Question

Why does the pH shift of an adsorption isotherm count protons?

Take Fe³⁺ adsorbing reversibly on silica from dilute HCl. I plot the adsorbed amount Γ_M against log a_M, where a_M is the activity of the free ion, at two values of the pH, and read off the horizontal distance between the curves. With Γ_H the proton excess of the surface, the linkage relation says

(∂ log a_M/∂pH) at constant Γ_M = (∂Γ_H/∂Γ_M) at constant pH.   (1)

The distance per pH unit should then give the net number of protons released per adsorbed iron ion, without my assigning any surface complex. How can a measurement of iron count protons? What is the smallest model in which I can calculate the two sides separately? And does (1) survive when I set the pH with HCl, so that the chloride changes along with it?

Answer

Both sides of (1) come from the same mixed second derivative of one thermodynamic potential, and a single site with three states shows this in closed form.

Conventions

The temperature is fixed, the activity of water is 1, the surface is in equilibrium with the solution, and no solid iron phase forms. Write h = 10^(−pH) for the proton activity and m = a_M for the activity of free Fe³⁺, both referred to 1 mol/L. The symbol log means base 10, and ln is the natural logarithm.

The amounts Γ are numbers per unit area. The proton excess Γ_H is counted from the neutral, iron-free surface. A bound OH group brought in from the solution counts as −1, because it is a water molecule less a proton. The net number of protons released per added iron ion is

χ = −(∂Γ_H/∂Γ_M) at constant pH.

Relation (1) therefore claims that the isotherm moves to lower log m by χ per unit rise in pH.

The smallest model

With identical, independent sites of two states each, one empty and one holding iron, χ is the fixed coefficient of a single reaction, and (1) restates the law of mass action. For sites of one kind, three states are therefore the fewest for which χ can vary with pH. Take N identical, independent sites per unit area, each of which is a bare silanol group ≡SiOH or one of two assumed complexes:

≡SiOH + Fe³⁺ ⇌ ≡SiOFe²⁺ + H⁺, with constant K₁,

≡SiOH + Fe³⁺ + H₂O ⇌ ≡SiOFeOH⁺ + 2H⁺, with constant K₂.

The model has no electrostatic factor in its equilibria, which is the limit of vanishing surface potential, and for now the Γ count what is bound to the sites. Mass action gives the statistical weights relative to the bare site:

≡SiOH: weight 1, iron 0, proton excess 0
≡SiOFe²⁺: weight K₁m/h, iron 1, proton excess −1
≡SiOFeOH⁺: weight K₂m/h², iron 1, proton excess −2

The sum of the weights is the grand partition function of one site,

Ξ = 1 + mB,   B = K₁/h + K₂/h².   (2)

Each state has the probability weight/Ξ. The fraction θ of sites holding iron thus follows a Langmuir isotherm with a pH-dependent binding constant B:

θ = Γ_M/N = mB/(1 + mB).   (3)

The right side: count the protons

Weighting each state with its proton excess gives

Γ_H = −N(K₁m/h + 2K₂m/h²)/Ξ.

Division by Γ_M = N(K₁m/h + K₂m/h²)/Ξ removes both m and Ξ:

Γ_H = −nΓ_M,   n = (K₁h + 2K₂)/(K₁h + K₂).   (4)

Since n depends on h and not on m, the derivative at constant pH is ∂Γ_H/∂Γ_M = −n, and χ = n. This number is 1 plus the fraction of the bound iron that is in the hydroxo complex. It goes from 1 for h ≫ K₂/K₁ to 2 for h ≪ K₂/K₁ and equals 3/2 at h = K₂/K₁.

The left side: shift the isotherm

Solving (3) for the activity needed to reach a given coverage gives

log m = log[θ/(1 − θ)] − log B.   (5)

Constant Γ_M means constant θ, so the whole pH dependence lies in the last term. With B = K₁·10^(pH) + K₂·10^(2pH),

∂ log m/∂pH = −(K₁/h + 2K₂/h²)/(K₁/h + K₂/h²) = −n.   (6)

The two sides agree at every pH and every coverage between 0 and 1. The reason is that the proton excess of a state appears twice: it is the number counted in (4), and it is the exponent of h in the weight of that state. Differentiating with respect to ln h brings the exponent down as a factor, so the derivative performs the count.

For two isotherms a finite distance apart, at pH values a and b, integration of (6) gives

log m(b) − log m(a) = −∫ n d(pH) = −log[B(b)/B(a)],   (7)

with the integral running from a to b. The distance per pH unit is therefore the average of the release over that interval.

Numbers

Assume K₁ = 100, K₂ = 0.1 and N = 10¹² sites per cm². These are parameters of the model, and the results below belong to the model and are not measured properties of silica. Hold the iron at Γ_M = 10¹⁰ cm⁻², so that θ = 0.010. The activity follows from (5), its slope from differentiating (5), and the proton count from (4):

pH  |  log m  |  ∂ log m/∂pH  |  ∂Γ_H/∂Γ_M
2.0  |  -6.037  |  -1.091  |  -1.091
2.5  |  -6.615  |  -1.240  |  -1.240
3.0  |  -7.297  |  -1.500  |  -1.500
3.5  |  -8.115  |  -1.760  |  -1.760
4.0  |  -9.037  |  -1.909  |  -1.909

The isotherms at pH 2.0 and pH 3.0 lie 1.260 apart in log m. By (7) the mean release over this interval is 1.260 protons per iron ion, between the end values 1.091 and 1.500.

The plot below shows the isotherms (3) at the five pH values of the table, with the assumed K₁, K₂ and N; they cross the horizontal line Γ_M = 10¹⁰ cm⁻² at the tabulated values of log m. All five have the same shape, but equal steps in pH move them ever farther to the left, because the release n grows from 1.091 at pH 2.0 to 1.909 at pH 4.0.

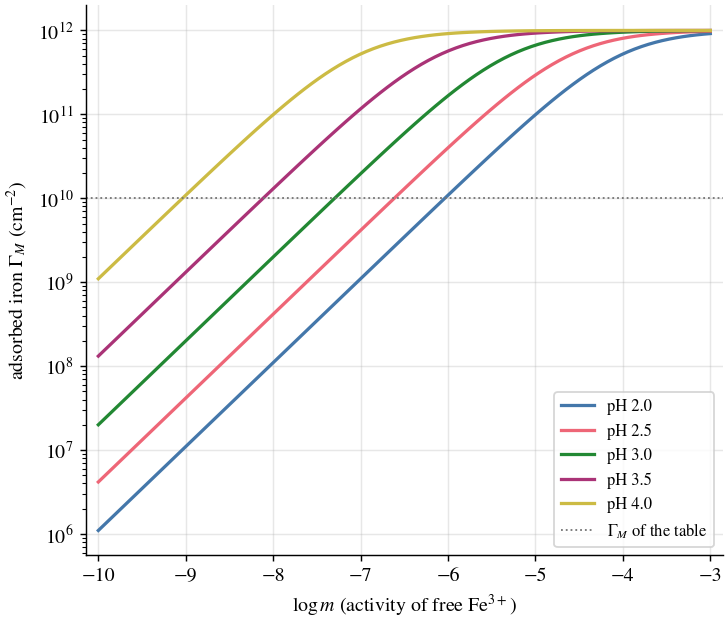

The same shift fixes how much iron an acid step removes. Start at pH 3.0 with the coverage above and lower the pH to 2.0 at constant m. Equation (3) then gives an equilibrium coverage of 5.55 × 10⁸ cm⁻².

The general statement

Now drop the list of states. Let Φ be the grand potential of the surface per unit area divided by −k_BT, where k_B is Boltzmann's constant and T the temperature. At equilibrium and constant temperature the Gibbs adsorption equation reads

dΦ = Γ_H d ln h + Γ_M d ln m + Γ_Cl d ln a_Cl,   (8)

where a_Cl is the chloride activity and the activities of any further species are fixed. Assume that Φ has continuous second derivatives and that ∂Γ_M/∂ ln m > 0, so that the isotherm can be inverted. At fixed a_Cl the equality of the mixed derivatives gives

∂Γ_M/∂ ln h at constant m = ∂Γ_H/∂ ln m at constant h.   (9)

If added iron drives protons off, added protons drive iron off with the same coefficient. Along a line of constant Γ_M,

0 = (∂Γ_M/∂ ln m) d ln m + (∂Γ_M/∂ ln h) d ln h.

Inserting (9) gives

d ln m/d ln h = −(∂Γ_H/∂ ln m)/(∂Γ_M/∂ ln m) = χ.

Because pH = −log h, the left member equals −∂ log m/∂pH, and (1) follows. No surface complex entered the proof, and neither did independence of the sites.

The three-state model is the case Φ = N ln Ξ. Its first derivatives reproduce (3) and (4), and its second derivatives are

∂Γ_M/∂ ln m = Nθ(1 − θ),

∂Γ_M/∂ ln h = ∂Γ_H/∂ ln m = −nNθ(1 − θ).

At pH 3.0 and the coverage above these are 9.900 × 10⁹ cm⁻² and −1.485 × 10¹⁰ cm⁻². The second divided by the first is -1.500, as in the table.

The shift gives a derivative

In the three-state model χ does not depend on coverage, so the isotherm shifts rigidly and χ equals the ratio −Γ_H/Γ_M. The general statement implies neither property. To see this, put the two complexes on separate kinds of site, N/2 of each, with weights u₁ = 2K₁m/h and u₂ = 2K₂m/h². Then

Φ = (N/2)[ln(1 + u₁) + ln(1 + u₂)].

With the occupancies θ₁ = u₁/(1 + u₁) and θ₂ = u₂/(1 + u₂), the amounts are Γ_M = (N/2)(θ₁ + θ₂) and Γ_H = −(N/2)(θ₁ + 2θ₂). Differentiating both with respect to ln m gives

χ = [θ₁(1 − θ₁) + 2θ₂(1 − θ₂)]/[θ₁(1 − θ₁) + θ₂(1 − θ₂)].   (10)

As m → 0 this tends to the n of (4). At half coverage θ₁ + θ₂ = 1, the two products in (10) are equal, and χ = 3/2 at every pH. The same condition means u₁u₂ = 1, so

m = h^(3/2)/[2√(K₁K₂)],

and ∂ log m/∂pH = −3/2, in agreement with (1).

The ratio at half coverage is a different quantity:

−Γ_H/Γ_M = 1 + θ₂ = 1 + 1/[1 + √(K₁h/K₂)].

At pH 2.0 it is 1.240, while the shift gives 3/2. The shift counts the protons released by the next ion adsorbed, and the ratio averages over all the ions already there.

At h = K₂/K₁, which is pH 3.0, we have u₁ = u₂ = mB. The two models then have the same isotherm and the same χ = 3/2 at all coverages. An isotherm and its rate of shift at one pH thus fix the proton release without fixing the arrangement of sites that produces it.

The activity is that of the free ion

Let the solution be ideal, so that activities equal concentrations in mol/L, and let the dissolved iron consist of Fe³⁺ and FeOH²⁺. For Fe³⁺ + H₂O ⇌ FeOH²⁺ + H⁺ assume the constant K_s = 0.01. The total dissolved concentration is C = m(1 + K_s/h). For the three-state model, at constant Γ_M,

∂ log C/∂pH = −n + g,   g = K_s/(h + K_s).   (11)

Here g is the fraction of the dissolved iron that is hydrolysed, and hence the mean number of protons that a dissolved ion has already given up. A plot against log C yields the release n − g, counted from the mixture in solution. At pH 3.0, g = 0.909, so this plot yields 0.591 where the plot against log m yields 1.500.

The acid step from pH 3.0 to pH 2.0, made at constant C, leaves 3.05 × 10⁹ cm⁻² on the surface. That is more than at constant m, because the acid also converts FeOH²⁺ into free Fe³⁺.

Setting the pH with HCl

Take an ideal HCl solution in the limit where iron and OH⁻ are traces in the charge balance. Then a_Cl = h, and the chloride activity cannot be held fixed while the pH changes. On this path (8) becomes

dΦ = (Γ_H + Γ_Cl) d ln h + Γ_M d ln m.

The proof goes through with Γ_H + Γ_Cl in place of Γ_H, and gives

∂ log m/∂pH at constant Γ_M = −χ + ν,   (12)

where ν = ∂Γ_Cl/∂Γ_M at constant pH is the chloride taken up per added iron ion. The sites of the three-state model bind no chloride, so for the amounts on the sites ν = 0, and (6) holds in pure HCl.

The Γ can instead include the cloud of ions that screens the charged sites. Call the release defined in this way χ_tot. The whole interface is neutral, so Γ_H + 3Γ_M − Γ_Cl = 0 and ν = 3 − χ_tot. Equation (12) turns into

∂ log m/∂pH at constant Γ_M = 3 − 2χ_tot.   (13)

The model can be compared with this form too. Each bound iron ion adds a mean charge of 3 − n elementary charges to the sites. Let φ be the local electrostatic energy of a proton in units of k_BT, measured from the bulk. The concentrations of H⁺ and Cl⁻ in the cloud are h·exp(−φ) and h·exp(φ), and to first order in φ their changes are equal and opposite. In the limit of vanishing potential, half the charge is therefore screened by expelled protons and half by added chloride:

χ_tot = n + (3 − n)/2,   ν = (3 − n)/2.

Inserting these in (12) or (13) returns the slope −n. At pH 3.0 the sites release 1.50 protons per iron ion, the whole interface releases 2.25 and takes up 0.75 chloride ions, and the isotherm shifts by their difference, 1.50 per pH unit.

Finally, add the chloride of a univalent cation that does not bind, so that protons make up a fraction x of the dissolved cations. The site weights, and with them the slope −n, are unchanged. Protons now supply the fraction x of the cations' half of the screening, so

χ_tot = n + x(3 − n)/2.

For x = 0.01 at pH 3.0 this is 1.5075. As x → 0 the acid ceases to change the activities of the other ions, and the shift of the isotherm, the release from the sites and the release from the whole interface all equal n, as (1) requires.